# The moment method for perturbation series and the long-range expansion of H₂⁺

**Conventions.** Hamiltonians are nonrelativistic and spin-free, and wave functions are real. Problems 2 and 3 use oscillator units, $\hbar=m=\omega=1$. Problems 4 to 9 use atomic units, with lengths in bohr and energies in hartree, and the nuclei are held fixed. In Problems 1 to 7 a perturbation series is a formal power series: equations are required to hold order by order, and each coefficient of the wave function is taken to decay fast enough for surface terms to vanish in an integration by parts. Problem 8 establishes the sense in which such a series describes the molecule.

## Problem 1. The moment identity

Let $H=H_0+V$ with $H_0=-\tfrac12\nabla^2+W$, where $W$ and $V$ are multiplicative potentials. Let $\phi$ be the nodeless ground state of $H_0$, with energy $E_0$, and let $H\psi=E\psi$ with $\langle\phi|\psi\rangle\neq0$. Write $\Delta=E-E_0$. Define the moment $M[u]$ of a function $u$ and an operator $L$ by

$$M[u]=\frac{\langle u\phi|\psi\rangle}{\langle\phi|\psi\rangle},\qquad (H_0-E_0)(u\phi)=\phi\,Lu .$$

(a) For test functions $f=u\phi$ in the domain of $H$, derive a linear relation between moments, and express $\Delta$ as a moment.

(b) Find $L$ as a differential operator. Show that it is symmetric with respect to $M_0$, the value of $M$ at $V=0$.

**Solution.**

(a) Since $H$ is Hermitian,

$$\langle(H-E)f|\psi\rangle=\langle f|(H-E)\psi\rangle=0 .$$

The definition of $L$ gives $(H-E)(u\phi)=\phi\,[Lu+(V-\Delta)u]$. Inserting this and dividing by $\langle\phi|\psi\rangle$ yields

$$M[Lu]=M[(\Delta-V)u].\tag{1}$$

For $u=1$ we have $Lu=0$ and $M[1]=1$, so that

$$\Delta=M[V].\tag{2}$$

(b) In $\nabla^2(u\phi)=u\nabla^2\phi+2\nabla\phi\cdot\nabla u+\phi\nabla^2u$, the first term combines with $W-E_0$ to give zero, because $\phi$ is an eigenfunction of $H_0$. What remains is

$$Lu=-\tfrac12\nabla^2u-\frac{\nabla\phi}{\phi}\cdot\nabla u.\tag{3}$$

At $V=0$ we have $\psi=\phi$, so $M_0[u]$ is the expectation value of $u$ in the unperturbed ground state. Hence $M_0[wLu]=\langle w\phi|(H_0-E_0)|u\phi\rangle/\langle\phi|\phi\rangle$, and the Hermiticity of $H_0$ gives

$$M_0[w\,Lu]=M_0[u\,Lw].\tag{4}$$

## Problem 2. The recurrence for the quartic oscillator

Take $H=-\tfrac12\,d^2/dx^2+\tfrac12x^2+\lambda x^4$ with $\lambda\ge0$, and the test functions $f_j=x^je^{-x^2/2}$, $j=0,1,2,\dots$

(a) Derive the recurrence for the ground-state moments $A_j=M[x^j]$.

(b) Show that it determines the perturbation series of $E$ to any order in a finite number of arithmetic steps.

**Solution.**

(a) Here $\phi=e^{-x^2/2}$ and $E_0=\tfrac12$. Equation (3) becomes $L=-\tfrac12\,d^2/dx^2+x\,d/dx$, so

$$Lx^j=jx^j-\tfrac12j(j-1)x^{j-2}.$$

Equation (1) with $u=x^j$, $V=\lambda x^4$ and $\Delta=E-\tfrac12$ then reads

$$\boxed{\left(j+\tfrac12-E\right)A_j-\tfrac12j(j-1)A_{j-2}+\lambda A_{j+4}=0}\tag{5}$$

with $A_0=1$. The member $j=0$ is Eq. (2):

$$E=\tfrac12+\lambda A_4 .$$

Equation (5) links indices of equal parity, so the even moments suffice for the energy.

(b) Expand

$$E=\tfrac12+\sum_{k\ge1}\varepsilon_k\lambda^k,\qquad A_j=\sum_{k\ge0}A_j^{(k)}\lambda^k .$$

The normalisation requires $A_0^{(0)}=1$ and $A_0^{(k)}=0$ for $k\ge1$. For $j\ge2$, the coefficient of $\lambda^k$ in Eq. (5), divided by $j$, gives

$$A_j^{(k)}=\frac{j-1}{2}A_{j-2}^{(k)}+\frac1j\left[\sum_{s=1}^{k}\varepsilon_sA_j^{(k-s)}-A_{j+4}^{(k-1)}\right],\qquad \varepsilon_{k+1}=A_4^{(k)},\tag{6}$$

where quantities of negative order are zero. The right side contains one moment of the same order with a lower index, and otherwise moments of lower order. The energy coefficients in it are themselves moments of order at most $k-1$. The equations can therefore be solved for increasing $k$, and within each $k$ for increasing $j$.

Each step down in order raises the largest index by 4. To obtain $\varepsilon_N=A_4^{(N-1)}$ it is thus enough to know $A_j^{(k)}$ for $k\le N-1$ and $j\le4(N-k)$. This is a finite set, and no sum over excited states enters. Since the coefficients of Eq. (6) are rational, every $\varepsilon_N$ is rational.

## Problem 3. The oscillator through third order

Calculate $\varepsilon_1$, $\varepsilon_2$ and $\varepsilon_3$.

**Solution.**

At order zero, Eq. (6) is $A_j^{(0)}=\tfrac12(j-1)A_{j-2}^{(0)}$. It gives the first row of the table below, together with $A_{10}^{(0)}=945/32$ and $A_{12}^{(0)}=10395/64$. In particular $\varepsilon_1=A_4^{(0)}=\tfrac34$.

At first order,

$$A_2^{(1)}=\tfrac12\left(\tfrac34\cdot\tfrac12-\tfrac{15}{8}\right)=-\tfrac34,$$

$$A_4^{(1)}=\tfrac32A_2^{(1)}+\tfrac14\left(\varepsilon_1A_4^{(0)}-A_8^{(0)}\right)=-\tfrac98-\tfrac32=-\tfrac{21}{8}=\varepsilon_2 .$$

The members $j=6$ and $j=8$ complete the second row. At second order,

$$A_2^{(2)}=\tfrac12\left(\varepsilon_1A_2^{(1)}+\varepsilon_2A_2^{(0)}-A_6^{(1)}\right),$$

$$A_4^{(2)}=\tfrac32A_2^{(2)}+\tfrac14\left(\varepsilon_1A_4^{(1)}+\varepsilon_2A_4^{(0)}-A_8^{(1)}\right).$$

| $k$ | $A_2^{(k)}$ | $A_4^{(k)}$ | $A_6^{(k)}$ | $A_8^{(k)}$ |
|---|---|---|---|---|
| 0 | $1/2$ | $3/4$ | $15/8$ | $105/16$ |
| 1 | $-3/4$ | $-21/8$ | $-45/4$ | $-945/16$ |
| 2 | $75/16$ | $333/16$ | | |

The column of $A_4$ lists the energy coefficients:

$$E=\frac12+\frac34\lambda-\frac{21}{8}\lambda^2+\frac{333}{16}\lambda^3+\cdots\tag{7}$$

## Problem 4. Hydrogen without separation of variables

Let $H_0=-\tfrac12\nabla^2-1/r$, $\phi=e^{-r}$ and $E_0=-\tfrac12$. Let $V$ be a polynomial in $r$ and $z=r\cos\theta$ whose coefficients are the small couplings. Use test functions of the form $r^iz^je^{-r}$ with non-negative integer exponents.

(a) Derive the recurrence for $A_{i,j}=M[r^iz^j]$.

(b) Show that it determines the series of $\Delta$ uniquely.

(c) Give the moments of order zero.

**Solution.**

(a) Equation (3) becomes $L=-\tfrac12\nabla^2+\partial/\partial r$, with the radial derivative taken at fixed direction. From $\nabla^2r^a=a(a+1)r^{a-2}$ and $\nabla r^a\cdot\nabla z^j=aj\,r^{a-2}z^j$ we find

$$\nabla^2(r^az^j)=a(a+2j+1)r^{a-2}z^j+j(j-1)r^az^{j-2}.$$

The function $r^az^j$ is homogeneous of degree $a+j$, so its radial derivative is $(a+j)r^{a-1}z^j$. Therefore

$$L(r^az^j)=(a+j)r^{a-1}z^j-\tfrac12a(a+2j+1)r^{a-2}z^j-\tfrac12j(j-1)r^az^{j-2}.$$

Put $a=i+1$ and insert this in Eq. (1). For $i\ge-1$ and $j\ge0$,

$$\boxed{\begin{aligned}(i+j+1)A_{i,j}={}&\tfrac12(i+1)(i+2j+2)A_{i-1,j}+\tfrac12j(j-1)A_{i+1,j-2}\\&+M\!\left[(\Delta-V)\,r^{i+1}z^j\right]\end{aligned}}\tag{8}$$

with $A_{0,0}=1$. Moments with $i<-1$ or $j<0$ carry a vanishing coefficient and do not occur.

(b) The member $(i,j)=(-1,0)$ is Eq. (2). The member $(0,0)$ fixes $A_{-1,0}$, which appears in no other member. In each remaining member $i+j+1$ is positive, so the equation can be solved for $A_{i,j}$.

Call $i+j$ the degree of a moment. The first two moments on the right of Eq. (8) have degree $i+j-1$. Repeated use of the equation lowers the degree until it reaches $A_{0,0}$, which is known, or $A_{-1,1}$, for which both coefficients vanish.

The last term contains a factor $\Delta-V$, which is at least of first order in the couplings. Its part of order $k$ thus involves moments of order at most $k-1$, and by Eq. (2) the same holds for the coefficients of $\Delta$ in it. Induction on the order, and within each order on the degree, fixes all the moments and $\Delta$ uniquely. The argument makes no use of separability of $H$.

(c) The radial expectation values of the 1s state are

$$m_n=M_0[r^n]=4\int_0^\infty r^{n+2}e^{-2r}\,dr=\frac{(n+2)!}{2^{n+1}} .$$

The angular average of $\cos^j\theta$ is $1/(j+1)$ for even $j$ and zero for odd $j$. Hence

$$A_{i,j}^{(0)}=\frac{m_{i+j}}{j+1}\quad(j\text{ even}),\qquad A_{i,j}^{(0)}=0\quad(j\text{ odd}).\tag{9}$$

The values needed below are $A_{2,0}^{(0)}=3$, $A_{3,0}^{(0)}=15/2$ and the following.

| $i$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| $A_{i,2}^{(0)}$ | $1$ | $5/2$ | $15/2$ | $105/4$ | $105$ |
| $A_{i,4}^{(0)}$ | $9/2$ | $63/4$ | $63$ | $567/2$ | |

## Problem 5. The Stark shift in second order

A uniform field $F$ along $+z$ gives the electron the potential energy $V=Fz$. Write $\Delta=\sum_{k\ge1}e_kF^k$ and $A_{i,j}=\sum_{k\ge0}A_{i,j}^{(k)}F^k$.

(a) Write the recurrence order by order, and show that the odd $e_k$ vanish.

(b) Find $e_2$ and the polarisability $\alpha$, defined by $\Delta=-\tfrac12\alpha F^2+\cdots$.

**Solution.**

(a) The last term of Eq. (8) is $\Delta A_{i+1,j}-FA_{i+1,j+1}$, and Eq. (2) is $\Delta=FA_{0,1}$. Thus $e_{k+1}=A_{0,1}^{(k)}$ and

$$\begin{aligned}(i+j+1)A_{i,j}^{(k)}={}&\tfrac12(i+1)(i+2j+2)A_{i-1,j}^{(k)}+\tfrac12j(j-1)A_{i+1,j-2}^{(k)}\\&+\sum_{s=1}^ke_sA_{i+1,j}^{(k-s)}-A_{i+1,j+1}^{(k-1)} .\end{aligned}\tag{10}$$

The equations are unchanged by the substitution $F\to-F$, $A_{i,j}\to(-1)^jA_{i,j}$, $\Delta\to\Delta$. Their solution is unique by Problem 4, so $\Delta$ is even in $F$, and $A_{i,j}^{(k)}$ vanishes when $j+k$ is odd.

(b) For $k=1$ and $j=1$, with $e_1=0$, Eq. (10) is

$$(i+2)A_{i,1}^{(1)}=\tfrac12(i+1)(i+4)A_{i-1,1}^{(1)}-A_{i+1,2}^{(0)} .\tag{11}$$

The member $i=-1$ gives $A_{-1,1}^{(1)}=-1$. The member $i=0$ gives $2A_{0,1}^{(1)}=-2-\tfrac52$. Therefore

$$e_2=-\frac94,\qquad\alpha=\frac92 .$$

## Problem 6. The Stark shift in fourth order

Identify the moments on which $e_4$ depends, and evaluate them.

**Solution.**

We start from $e_4=A_{0,1}^{(3)}$ and descend in order. At $k=3$, Eq. (10) gives

$$A_{-1,1}^{(3)}=e_2A_{0,1}^{(1)}-A_{0,2}^{(2)},\qquad 2A_{0,1}^{(3)}=2A_{-1,1}^{(3)}+e_2A_{1,1}^{(1)}-A_{1,2}^{(2)} .$$

The two second-order moments follow from five members with $k=2$, in which $A_{0,0}^{(2)}=0$ has been used:

$$\begin{aligned}
2A_{1,0}^{(2)}&=e_2A_{2,0}^{(0)}-A_{2,1}^{(1)},\\
3A_{2,0}^{(2)}&=6A_{1,0}^{(2)}+e_2A_{3,0}^{(0)}-A_{3,1}^{(1)},\\
2A_{-1,2}^{(2)}&=e_2A_{0,2}^{(0)}-A_{0,3}^{(1)},\\
3A_{0,2}^{(2)}&=3A_{-1,2}^{(2)}+A_{1,0}^{(2)}+e_2A_{1,2}^{(0)}-A_{1,3}^{(1)},\\
4A_{1,2}^{(2)}&=7A_{0,2}^{(2)}+A_{2,0}^{(2)}+e_2A_{2,2}^{(0)}-A_{2,3}^{(1)} .
\end{aligned}$$

These call for the first-order moments with $j=1$ up to $i=3$, and with $j=3$ up to $i=2$. The former obey Eq. (11), and the latter obey

$$(i+4)A_{i,3}^{(1)}=\tfrac12(i+1)(i+8)A_{i-1,3}^{(1)}+3A_{i+1,1}^{(1)}-A_{i+1,4}^{(0)} .$$

Both chains start at $i=-1$. With the moments of order zero from Problem 4 they give:

| $i$ | $-1$ | 0 | 1 | 2 | 3 |
|---|---|---|---|---|---|
| $A_{i,1}^{(1)}$ | $-1$ | $-9/4$ | $-25/4$ | $-165/8$ | $-315/4$ |
| $A_{i,3}^{(1)}$ | $-15/4$ | $-99/8$ | $-189/4$ | $-819/4$ | |

The five second-order equations, solved in the order written, then give:

| $A_{1,0}^{(2)}$ | $A_{2,0}^{(2)}$ | $A_{-1,2}^{(2)}$ | $A_{0,2}^{(2)}$ | $A_{1,2}^{(2)}$ |
|---|---|---|---|---|
| $111/16$ | $69/2$ | $81/16$ | $85/4$ | $2969/32$ |

At third order we obtain $A_{-1,1}^{(3)}=-259/16$ and

$$e_4=-\frac{259}{16}+\frac12\left(\frac94\cdot\frac{25}{4}-\frac{2969}{32}\right)=-\frac{3555}{64} .$$

The Stark series of the 1s state is

$$\boxed{E=-\frac12-\frac94F^2-\frac{3555}{64}F^4-\cdots}\tag{12}$$

## Problem 7. Several multipoles at once

Let

$$V=\sum_{l=1}^Ng_lQ_l,\qquad Q_l=r^lP_l(\cos\theta),$$

where $P_l$ is the Legendre polynomial. Each $Q_l$ is a harmonic polynomial in $z$ and $r$, homogeneous of degree $l$; the first two are $Q_1=z$ and $Q_2=\tfrac12(3z^2-r^2)$. Denote by $\Delta_k$ and $M_k$ the parts of $\Delta$ and $M$ of order $k$ in the couplings $g_l$.

(a) Combine test functions into a polynomial $u_l$ with $Lu_l=Q_l$, and find $\Delta_2$.

(b) Solve the first-order moment equations in closed form, and find $\Delta_3$.

(c) Evaluate the term in $g_1^2g_2$.

**Solution.**

(a) Since $Q_l$ is harmonic and homogeneous, $\nabla^2(rQ_l)=2(l+1)Q_l/r$, and

$$LQ_l=\frac{l\,Q_l}{r},\qquad L(rQ_l)=(l+1)\left(Q_l-\frac{Q_l}{r}\right).$$

The terms in $Q_l/r$ cancel in the combination

$$u_l=\left(\frac1l+\frac{r}{l+1}\right)Q_l,\qquad Lu_l=Q_l .\tag{13}$$

With $U=\sum_lg_lu_l$ we have $LU=V$. Equations (2) and (1) then give

$$\Delta=M[LU]=\Delta\,M[U]-M[VU].\tag{14}$$

The angular average of $P_l$ vanishes for $l\ge1$, so $\Delta_1=M_0[V]=0$ and $M_0[U]=0$. Both factors of $\Delta\,M[U]$ therefore begin at second order, and the product begins at fourth order. It follows that

$$\Delta_2=-M_0[VU],\qquad\Delta_3=-M_1[VU].$$

The angular average of $P_lP_{l'}$ is $\delta_{ll'}/(2l+1)$, which removes the cross terms from $\Delta_2$. Using $m_{2l+1}=\tfrac12(2l+3)\,m_{2l}$ we obtain

$$\Delta_2=-\sum_{l=1}^Nc_lg_l^2,\qquad c_l=\frac{1}{2l+1}\left(\frac{m_{2l}}{l}+\frac{m_{2l+1}}{l+1}\right)=\frac{(l+2)\,(2l+1)!}{2^{2l+1}\,l}.\tag{15}$$

Thus $c_1=9/4$, in agreement with Problem 5, while $c_2=15/2$ and $c_3=525/8$.

(b) Because $\Delta_1=0$, the first-order part of Eq. (1) and the normalisation are

$$M_1[Lu]=-M_0[Vu],\qquad M_1[1]=0 .$$

Try $M_1[w]=-M_0[Uw]$. The symmetry (4) gives $-M_0[U\,Lu]=-M_0[u\,LU]=-M_0[Vu]$, which is the first condition. The second holds because $M_0[U]=0$. By the uniqueness proved in Problem 4, this is the solution.

For $V=Fz$ it reads $A_{i,j}^{(1)}=-A_{i,j+1}^{(0)}-\tfrac12A_{i+1,j+1}^{(0)}$, which with Eq. (9) reproduces the first-order table of Problem 6. For general $V$, the choice $w=VU$ gives

$$\Delta_3=M_0[VU^2].\tag{16}$$

The coefficient of $g_ag_bg_c$ in Eq. (16) contains the angular average of $P_aP_bP_c$. When $a+b+c$ is odd this product is odd in $\cos\theta$, and the coefficient vanishes.

(c) The coefficient of $g_1^2g_2$ in $VU^2$ is

$$Q_2u_1^2+2Q_1u_1u_2=P_1^2P_2\,r^4\left(2+\tfrac{13}{6}r+\tfrac{7}{12}r^2\right).$$

The angular average of $P_1^2P_2$ is $\tfrac12\left(\tfrac35-\tfrac13\right)=\tfrac{2}{15}$. The term sought is therefore

$$\tfrac{2}{15}\left(2m_4+\tfrac{13}{6}m_5+\tfrac{7}{12}m_6\right)g_1^2g_2=\frac{213}{4}\,g_1^2g_2 .\tag{17}$$

## Problem 8. The ground state of H₂⁺ at long range

One proton is at the origin and the other at $z=-R$ on the $z$ axis. The energy $E(R)$ includes their repulsion, so that $H=H_0+V$ with the $H_0$ of Problem 4 and

$$V=\frac1R-\frac{1}{\sqrt{R^2+2Rz+r^2}} .$$

Let $\psi$ be the normalised molecular ground state. Take as premises that, for $R\to\infty$, the energy tends to $-\tfrac12$ and the overlap of $\psi$ with $e^{-r}$ stays bounded away from zero.

(a) Show that the moment recurrence with the multipole expansion of $V$ gives the asymptotic expansion of $E(R)$ in powers of $1/R$.

(b) Find this expansion through $R^{-8}$.

**Solution.**

(a) For $r<R$, the generating function of the Legendre polynomials gives

$$V=\sum_{l\ge1}g_lQ_l,\qquad g_l=\frac{(-1)^{l+1}}{R^{l+1}} .\tag{18}$$

The monopole term has cancelled the repulsion of the protons. Let $V_N$ be the sum up to $l=N$, and let $u$ be a polynomial in $r$ and $z$.

For $r\le R/2$, the bound $|P_l|\le1$ and the geometric series give $|V-V_N|\le2r^{N+1}/R^{N+2}$. In the region $r>R/2$ the Coulomb singularity is square integrable, and the norm of $(V-V_N)ue^{-r}$ over that region is at most a constant times a power of $R$ times $e^{-R/2}$. The Cauchy–Schwarz inequality and the premise on the overlap then give

$$M[(V-V_N)u]=O(R^{-N-2}).$$

Equations (2) and (8) thus hold for the molecular state with $V_N$ in place of $V$, up to errors of this order.

The same inequality shows that each moment stays bounded as $R\to\infty$. Hence $\Delta=M[V]=O(R^{-2})$, and the last term of Eq. (8) is $O(R^{-2})$. The descent in degree of Problem 4 shows that each moment differs from its value of order zero by $O(R^{-2})$.

Suppose next that the moments are known up to $O(R^{-2k})$. Since the couplings are $O(R^{-2})$ or smaller, $\Delta$ and the last term of Eq. (8) are then known up to $O(R^{-2k-2})$, apart from the truncation error. The descent passes this accuracy on to the moments. Each repetition produces the next order of the formal series, so

$$E(R)=-\tfrac12+\Delta_1+\dots+\Delta_k+O(R^{-2k-2})+O(R^{-N-2}).$$

Both $k$ and $N$ can be chosen at will, which proves the assertion. The argument has used the two premises and no other property of the eigenstate. Any two eigenstates that satisfy them have the same expansion, and their energies differ by less than any power of $1/R$ as $R\to\infty$.

(b) Choose $k=4$ and $N=7$, so that the error is $O(R^{-9})$. By Eq. (18), each factor $g_l$ contributes $l+1$ powers of $1/R$. The terms up to $R^{-8}$ are as follows.

- First order: $\Delta_1=0$.
- Second order: by Eq. (15), $g_1^2$, $g_2^2$ and $g_3^2$ contribute $-c_1R^{-4}$, $-c_2R^{-6}$ and $-c_3R^{-8}$.
- Third order: the candidates are $g_1^3$ at $R^{-6}$, $g_1^2g_2$ at $R^{-7}$, and $g_1^2g_3$ and $g_1g_2^2$ at $R^{-8}$. All except $g_1^2g_2$ have an odd sum of indices and drop out. Since $g_1^2g_2=-R^{-7}$, Eq. (17) contributes $-\frac{213}{4}R^{-7}$.
- Fourth order: $g_1^4=R^{-8}$, and every other product of four couplings falls off faster. The coefficient of $g_1^4$ is found by setting the other couplings to zero, which is the Stark problem with $F=g_1$. By Eq. (12) the contribution is $e_4R^{-8}$.

The coefficient of $R^{-8}$ is the sum of the second-order octupole term and the fourth-order dipole term:

$$-c_3+e_4=-\frac{525}{8}-\frac{3555}{64}=-\frac{7755}{64} .$$

The long-range expansion of the ground-state energy is

$$\boxed{E(R)=-\frac12-\frac{9}{4R^4}-\frac{15}{2R^6}-\frac{213}{4R^7}-\frac{7755}{64R^8}+O(R^{-9})}\tag{19}$$

The leading interaction term is $-\alpha/(2R^4)$, the energy of the polarisable atom in the field $1/R^2$ of the distant proton. Second order produces even powers of $1/R$, and the first odd power, $R^{-7}$, comes from third order.

## Problem 9. Using the expansion

(a) Decide whether the second-order energy of H₂⁺ can be summed over all multipoles at fixed $R$.

(b) Evaluate the four interaction terms of Eq. (19) and their sum at $R$ = 25 bohr and $R$ = 40 bohr.

**Solution.**

(a) By Eqs. (15) and (18), the sum in question is $-\sum_lc_lR^{-2l-2}$. The ratio of successive terms is

$$\frac{c_{l+1}}{c_lR^2}=\frac{l(l+3)(2l+3)}{2(l+2)R^2} .$$

It grows without bound as $l\to\infty$, so the sum diverges for every $R$. The derivation of Eq. (19) is unaffected, because it keeps a fixed number of multipoles and takes $R\to\infty$.

(b) The two distances are 1.32 nm and 2.12 nm. The terms, in hartree, are:

| Term | Origin | $R$ = 25 bohr | $R$ = 40 bohr |
|---|---|---|---|
| $R^{-4}$ | dipole, second order | −5.760 × 10⁻⁶ | −8.789 × 10⁻⁷ |
| $R^{-6}$ | quadrupole, second order | −3.07 × 10⁻⁸ | −1.83 × 10⁻⁹ |
| $R^{-7}$ | dipole and quadrupole, third order | −8.72 × 10⁻⁹ | −3.25 × 10⁻¹⁰ |
| $R^{-8}$ | octupole, second order, and dipole, fourth order | −7.94 × 10⁻¹⁰ | −1.85 × 10⁻¹¹ |
| Sum | | −5.800 × 10⁻⁶ | −8.811 × 10⁻⁷ |

All four terms are negative, so each adds to the attraction between the atom and the proton. Through $R^{-8}$, the interaction energy $E(R)+\tfrac12$ is −0.1578 meV at 25 bohr and −0.02398 meV at 40 bohr. In magnitude these partial sums exceed the polarisation term $\alpha/(2R^4)$ by 0.70 % and 0.25 %, respectively.

The polarisation term $\alpha/(2R^4)$ is compared in the figure with the three higher terms of Eq. (19), all plotted in magnitude against $R$ on logarithmic axes, with the two tabulated distances marked. It dominates over the whole range shown, and each further term is smaller and falls more steeply than the one before. The corrections lie much closer to one another than to the leading term: at 25 bohr the quadrupole term is 0.53 % of the polarisation term, whereas the $R^{-7}$ term is 28 % of the quadrupole term.

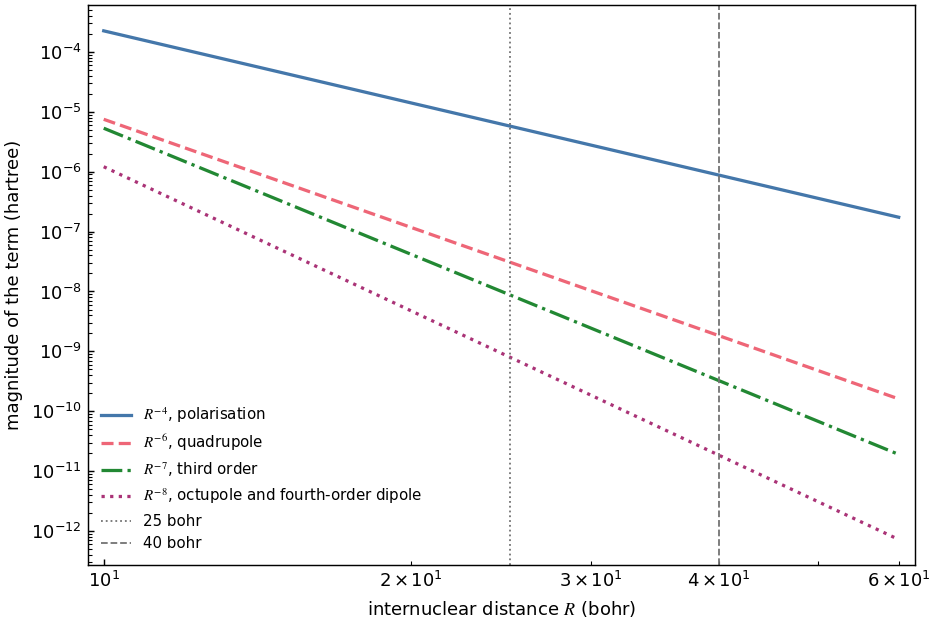

